Appendix. Minimum-energy spacing of a parallel array of film cracks

A film under tension lowers its elastic energy by cracking and pays for each crack with fracture energy. The spacing of parallel cracks that minimises the sum of the two is derived here in the shear-lag model, together with its behaviour at high stress and near the threshold for a single crack.

A.1 Premises and conventions

A film of thickness h is bonded to an interlayer of thickness H, which is bonded to a rigid substrate. The stack is laterally infinite. The coordinate x runs across the cracks, y along them and z normal to the film. Tension is positive, strains are small, and the temperature is uniform and constant. All energies are measured from the uncracked state. The results hold under the following five premises.

(P1) The film is isotropic and linearly elastic, with Young's modulus E and Poisson's ratio ν. Before cracking it carries a uniform equibiaxial stress σ > 0. It deforms as a membrane: σ_zz = 0, its in-plane stresses and displacements are uniform through its thickness, and it stores no bending energy.

(P2) The cracks are straight, parallel to y and infinitely long. They cut the whole thickness of the film and stop at the interlayer. Their faces are free of traction. Cracking displaces the film by u(x) along x and by nothing along y.

(P3) The interlayer acts as a bed of independent linear shear springs of shear modulus μ, unloaded in the uncracked state. It does not flow, slip or debond. Its shear strain is u/H, so that it pulls the film back with a force per unit area of

τ = ku, with k = μ/H. (1)

(P4) A crack costs the energy Γ per unit area of the cut cross-section, both faces counted together, and hence Γh per unit length. The fracture energy Γ is a positive constant. The substrate does not move, so no external work is done during cracking.

(P5) The selected state is the one with the lowest sum of elastic and fracture energy per unit area of film. The states compared are the uncracked film and all arrangements of cracks that repeat along x with some period, however long. The order in which the cracks form does not enter this comparison.

A.2 Energy functional of one segment

Consider the segment between two neighbouring cracks a distance S apart, and place the origin at its centre, so that −S/2 ≤ x ≤ S/2. Cracking adds the strain ε = du/dx along x and, by (P2), no strain along y. With σ_zz = 0, Hooke's law for the changes of stress reads

Eε = Δσ_xx − νΔσ_yy and 0 = Δσ_yy − νΔσ_xx.

The second relation gives Δσ_yy = νΔσ_xx, and the first then gives Δσ_xx = Eε/(1 − ν²). The stresses in the segment are therefore

σ_xx = σ + E′ε, σ_yy = σ + νE′ε, with E′ = E/(1 − ν²). (2)

The prime on the plane-strain modulus E′ is part of the symbol and denotes no derivative.

The change of elastic energy per unit volume of film is the work done by the stresses as the added strain grows from zero to ε. The stress σ_yy does no work, because the strain along y stays fixed. Integrating σ_xx over the added strain gives

σε + E′ε²/2 = (σ_xx² − σ²)/(2E′). (3)

The right side is least at σ_xx = 0. The energy that parallel cracks can release per unit area of film is thus bounded by

W₀ = σ²h/(2E′), (4)

which serves below as the energy scale.

By (P3) the interlayer stores (μ/2)(u/H)² per unit volume, or ku²/2 per unit area. Adding film and interlayer, the change of elastic energy of the segment, per unit length along y, is

Φ[u] = ∫ [hσε + hE′ε²/2 + ku²/2] dx, (5)

where the integral, like those that follow, runs from −S/2 to S/2.

To find the displacement that minimises Φ, replace u by u + v with an arbitrary function v(x). The term linear in v is the integral of hσ_xx dv/dx + kuv. Integrating its first part by parts gives

Φ[u + v] − Φ[u] = hσ_xx(S/2)v(S/2) − hσ_xx(−S/2)v(−S/2) + ∫ (ku − h dσ_xx/dx)v dx + ∫ [hE′(dv/dx)²/2 + kv²/2] dx.

The linear terms vanish for every v when

h dσ_xx/dx = ku, and σ_xx = 0 at x = ±S/2. (6)

The first condition is the balance between the gradient of the membrane force and the traction (1). The second is the freedom of the crack faces from traction. The remaining quadratic term is positive for every v that is not identically zero, so a solution of (6) is the unique minimiser of Φ.

A.3 Displacement and stress

Inserting (2) into the first of conditions (6) gives hE′ d²u/dx² = ku, or

d²u/dx² = u/L², with L = √(E′h/k) = √(E′hH/μ). (7)

L is the shear-lag length. Define the reduced spacing

ξ = S/(2L),

so that the crack faces lie at x/L = ±ξ. The general solution of (7) is u = A sinh(x/L) + B cosh(x/L). By (2), the conditions at the faces require ε = −σ/E′ there, that is,

A cosh ξ + B sinh ξ = −σL/E′ and A cosh ξ − B sinh ξ = −σL/E′.

Their difference gives B = 0, and their sum gives A = −σL/(E′ cosh ξ). Hence

u(x) = −(σL/E′) sinh(x/L)/cosh ξ, (8)

σ_xx(x) = σ[1 − cosh(x/L)/cosh ξ]. (9)

The stress rises from zero at each crack to its greatest value, σ(1 − sech ξ), at the centre of the segment; here sech ξ = 1/cosh ξ. Each edge of the segment retreats towards the centre by (σL/E′) tanh ξ. The cracks are therefore open, consistently with (P2). A crack between two segments of equal width has the opening

δ = 2(σL/E′) tanh ξ. (10)

A.4 Released energy and the single-crack threshold

The energy (5) of the field (8) involves the two integrals

∫ cosh²(x/L) dx = L(sinh ξ cosh ξ + ξ),

∫ sinh²(x/L) dx = L(sinh ξ cosh ξ − ξ),

which follow from cosh² t = (cosh 2t + 1)/2 and sinh² t = (cosh 2t − 1)/2. Write G₀ = σ²L/E′, an energy per unit area. The first term of (5) integrates to hσ[u(S/2) − u(−S/2)]. The second uses the integral of cosh², and the third uses the integral of sinh² together with kL² = E′h. The three terms are

∫ hσε dx = −2G₀h tanh ξ, (11a)

∫ (hE′ε²/2) dx = (G₀h/2)(tanh ξ + ξ sech² ξ), (11b)

∫ (ku²/2) dx = (G₀h/2)(tanh ξ − ξ sech² ξ). (11c)

The sum of (11a) and (11b) is the change of energy in the film, and (11c) is the energy stored in the interlayer. In the total the terms in ξ sech² ξ cancel, leaving

Φ = −G₀h tanh ξ. (12)

By (10) this equals −σhδ/2, the work obtained when the force σh per unit length that holds the faces together is lowered to zero while they separate linearly to the opening δ.

A uniform array has one crack per segment. Each crack therefore releases G₀h tanh ξ per unit length, an amount that rises with the spacing and tends to G₀h as S → ∞. The same value follows for an isolated crack, with x now measured from the crack. The solution of (7) that decays with distance and frees the face is u = (σL/E′) exp(−x/L) for x > 0, with its mirror image on the other side. The integrand of (5), integrated over each side, contributes −G₀h/2.

Let a long isolated crack lengthen with a front of unchanging shape. An advance by unit length replaces a slice of uncracked film by a slice that carries this field, and it cuts the area h. Thus G₀ is the steady energy release rate of a single crack. Such a crack lowers the total energy when G₀ exceeds Γ, and its threshold is Γ = σ²L/E′. Define the threshold stress σ_c and the reduced fracture energy g by

σ_c = √(ΓE′/L), g = Γ/G₀ = ΓE′/(σ²L) = (σ_c/σ)². (13)

The threshold is g = 1, and stresses above it correspond to 0 < g < 1.

A.5 Equal spacing

Take an arrangement of period D with N cracks per period. It has N segments per period, with reduced widths ξ₁, …, ξ_N whose mean is ξ = D/(2LN). No force passes across a crack, and by (P3) the springs under one segment do not act on another. Equation (12) therefore holds for each segment separately, and the total energy per period and per unit length along y is

NΓh − G₀h Σ tanh ξ_i.

For positive argument the second derivative of tanh t is −2 sech² t tanh t, which is negative. The function is strictly concave there and lies below its tangent at the mean:

tanh ξ_i ≤ tanh ξ + (ξ_i − ξ) sech² ξ,

with strict inequality unless ξ_i = ξ. On summing over the segments the linear terms cancel, so that Σ tanh ξ_i ≤ N tanh ξ. At a given number of cracks per unit length the fracture energy is fixed, and equal segments release the most elastic energy. The search required by (P5) thus reduces to uniform arrays, described by the single variable ξ.

A.6 Minimisation

A uniform array has 1/S cracks per unit length along x. Its total energy per unit area is W = (Γh + Φ)/S. With (12), S = 2Lξ and G₀h/(2L) = W₀, this becomes

W = W₀ w(ξ), with w(ξ) = (g − tanh ξ)/ξ. (14)

As ξ → 0 the function w grows without bound, because the number of cracks diverges while the released energy stays below W₀. As ξ → ∞ it tends to zero, the value for the uncracked film. The quotient rule gives

dw/dξ = [f(ξ) − g]/ξ², with f(ξ) = tanh ξ − ξ sech² ξ. (15)

The sign of the slope is that of f − g. When f is differentiated, the two terms sech² ξ cancel, and

df/dξ = 2ξ sech² ξ tanh ξ. (16)

This is positive for ξ > 0. Moreover f(0) = 0, and f → 1 as ξ → ∞, since ξ sech² ξ decays exponentially. Hence f takes each value between 0 and 1 once, and there are two cases.

If g ≥ 1, then w is positive and decreasing for all ξ. Every array has a higher energy than the uncracked film, which is the selected state.

If 0 < g < 1, the equation f(ξ) = g has a single root ξ_m. The function w falls for ξ < ξ_m and rises for ξ > ξ_m, so the root is the global minimum. The minimum-energy spacing S_m is therefore given by

ΓE′/(σ²L) = tanh ξ_m − ξ_m/cosh² ξ_m, with ξ_m = S_m/(2L). (17)

At the root, g − tanh ξ_m = −ξ_m sech² ξ_m. Substitution in (14) gives the minimum energy

W_m = −W₀ sech² ξ_m. (18)

It is negative, so the array is preferred to the uncracked film for every σ > σ_c. The threshold of the array thus coincides with that of a single crack.

Equation (17) also fixes how the energy is divided. By (11c) the interlayer under one segment stores G₀h f(ξ)/2. At the minimum f = Γ/G₀, and this energy equals Γh/2. In the selected state the interlayer holds half as much energy as has been spent on fracture.

The dependence on stress follows by differentiating f(ξ_m) = g at fixed Γ, E′ and L. Since g is proportional to 1/σ², one has (df/dξ) dξ_m = −2g d(ln σ), and with (16)

d(ln S_m)/d(ln σ) = −g/(ξ_m² sech² ξ_m tanh ξ_m). (19)

The right side is negative: a higher stress selects a closer spacing.

A.7 The two limits

High stress. Because f increases from zero, g → 0 implies ξ_m → 0. The series tanh ξ = ξ − ξ³/3 + 2ξ⁵/15 − … and its derivative sech² ξ = 1 − ξ² + 2ξ⁴/3 − … give

f(ξ) = 2ξ³/3 − 8ξ⁵/15 + O(ξ⁷). (20)

With q = (3g/2)^(1/3), equation (17) becomes ξ_m³[1 − 4ξ_m²/5 + O(ξ_m⁴)] = q³. Taking the cube root and replacing ξ_m by q in the correction yields

S_m = 2Lq[1 + 4q²/15 + O(q⁴)], with 2Lq = (12ΓE′L²/σ²)^(1/3). (21)

By (7) the leading term is also [12ΓE′²hH/(μσ²)]^(1/3). In this limit the spacing varies as the power −2/3 of the stress and as the cube root of the interlayer compliance H/μ.

Approach to threshold. By (14) the energy of an array is zero at tanh ξ = g, that is, at the spacing

S_a = 2L artanh g = L ln[(1 + g)/(1 − g)]. (22)

Arrays closer than S_a cost more than they release. Since W_m is negative, S_m > S_a. As g → 1 from below, S_a grows without bound, and so does S_m: the spacing diverges as the single-crack threshold is approached.

To find the form of the divergence, put s = S_m/L = 2ξ_m and p = exp(−s). Then tanh ξ_m = (1 − p)/(1 + p) and sech² ξ_m = 4p/(1 + p)², and (17) turns into

1 − g = 2p/(1 + p) + 2sp/(1 + p)² = 2p(1 + s + p)/(1 + p)².

With the abbreviation Λ = ln[2/(1 − g)], the logarithm of this relation is

s = Λ + ln(1 + s + p) − 2 ln(1 + p).

Since s → ∞ at threshold, p → 0, and

s − ln(1 + s) = Λ + O(p). (23)

Dividing by s shows that Λ/s → 1, because ln(1 + s)/s → 0. It follows that ln(1 + s) − ln Λ → 0, and therefore

S_m/L = Λ + ln Λ + o(1), (24)

where o(1) is a term that vanishes at threshold. By (13), 2/(1 − g) = 2σ²/[(σ − σ_c)(σ + σ_c)], so Λ differs from ln[σ_c/(σ − σ_c)] by a term that also vanishes there. The divergence is logarithmic in the excess stress, and the crack density 1/S_m rises continuously from zero as σ passes σ_c.

A.8 Adding or removing one crack

Let one more crack divide a segment of reduced width ξ into two. By the concavity used in A.5, the released energy is greatest when the two parts are equal. By (12) it is then G₀h j(ξ) per unit length, with

j(ξ) = 2 tanh(ξ/2) − tanh ξ. (25)

The derivative dj/dξ = sech²(ξ/2) − sech² ξ is positive for ξ > 0, and j runs from 0 to 1. For 0 < g < 1 there is consequently one reduced width ξ_b with j(ξ_b) = g. A central crack lowers the total energy of a segment wider than S_b = 2Lξ_b and raises that of a narrower one.

From (14) and (25),

w(ξ/2) − w(ξ) = [g − j(ξ)]/ξ,

so w has equal values at ξ_b/2 and ξ_b. Since w falls strictly up to ξ_m and rises strictly beyond it, these two points lie on opposite sides of the minimum:

S_b/2 < S_m < S_b. (26)

The right inequality gives G₀j(ξ_m) < Γ: an extra crack anywhere in the selected array releases less than it costs. The left inequality gives G₀j(2ξ_m) > Γ: each crack of the array, regarded as dividing a segment of width 2S_m, releases more than it costs. Adding a single crack and removing a single crack both raise the energy.

A.9 Numerical illustration: spin-on glass over a soft polymer layer

Consider a model stack of spin-on glass over a soft polymer layer on a rigid wafer, obeying (P1) to (P5). All its parameters are assumed, and the results belong to the model. The glass has an assumed thickness h = 0.5 μm, modulus E = 40 GPa, Poisson's ratio ν = 0.2, fracture energy Γ = 3 J/m² and initial stress σ = 120 MPa. The polymer has an assumed thickness H = 1 μm and shear modulus μ = 100 MPa.

Equations (2) and (7) give E′ = 41.7 GPa and L = 14.4 μm. A single crack has the energy release rate G₀ = 4.99 J/m², which exceeds Γ. By (13) the threshold stress is σ_c = 93.1 MPa and g = 0.601. The root of (17) is ξ_m = 1.435, and the minimum-energy spacing is

S_m = 41.4 μm.

By (9) the stress at the centre of each segment has fallen to 65.9 MPa. By (10) each crack is open by 74.2 nm, and the greatest shear strain in the polymer is δ/(2H) = 0.0371. The logarithmic slope (19) is −1.61.

Per unit area, the glass gives up 0.0718 J/m². Of this, fracture takes 0.0362 J/m² and the polymer stores half as much, 0.0181 J/m². The net change is W_m = −0.0175 J/m², in agreement with (18) for W₀ = 0.0864 J/m².

The spacing of zero net energy is S_a = 20.1 μm, and the width at which a central crack breaks even is S_b = 61.3 μm, so that S_m lies above S_a and satisfies (26). An extra central crack would release 1.69 J/m² of cut area, less than Γ, whereas each crack of the array, regarded as dividing a segment of width 2S_m, releases 3.95 J/m², more than Γ.

The table gives the spacing for the same stack at other stresses. The last two columns use (23) and (21) with their remainder terms omitted.

σ/σ_c | σ (MPa) | S_m from (17) (μm) | S_m from (23) (μm) | S_m from (21) (μm)
1.001 | 93.2 | 133.3 | 133.3 | 44.5
1.01 | 94.0 | 96.0 | 96.1 | 44.1
1.1 | 102.4 | 58.1 | 58.7 | 40.6
1.5 | 139.6 | 33.6 | 36.8 | 30.4
3 | 279.2 | 17.4 | 26.9 | 17.2

The threshold form (23) reproduces (17) within 2 percent in the first three rows, and the high-stress form (21) does so in the last row. From the second row to the first, the excess stress σ − σ_c falls tenfold and the spacing grows by 2.58 L, of which the leading term Λ of the logarithmic divergence (24) supplies 2.29 L.

The spacing S_m falls steadily as the stress rises, and against the excess stress (σ − σ_c)/σ_c on a logarithmic axis its divergence at threshold appears as a nearly straight line. The curves are drawn for the same stack, with L = 14.4 μm and σ_c = 93.1 MPa held fixed, and the vertical line marks σ = 120 MPa. The threshold form (23) follows the full result (17) on the left and the high-stress form (21) follows it on the right; near σ/σ_c = 1.5 they miss it by similar amounts, the first from above and the second from below.

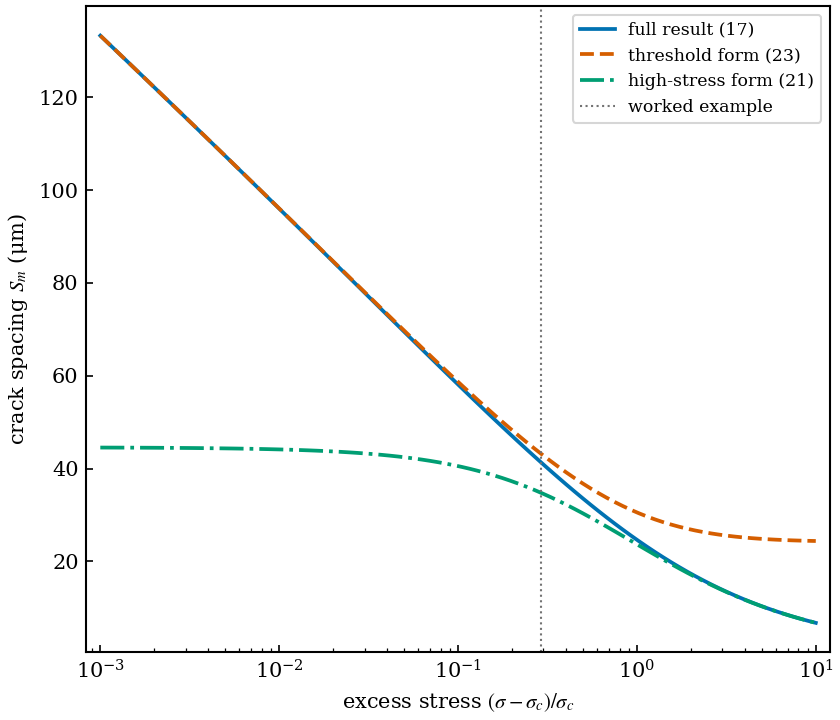

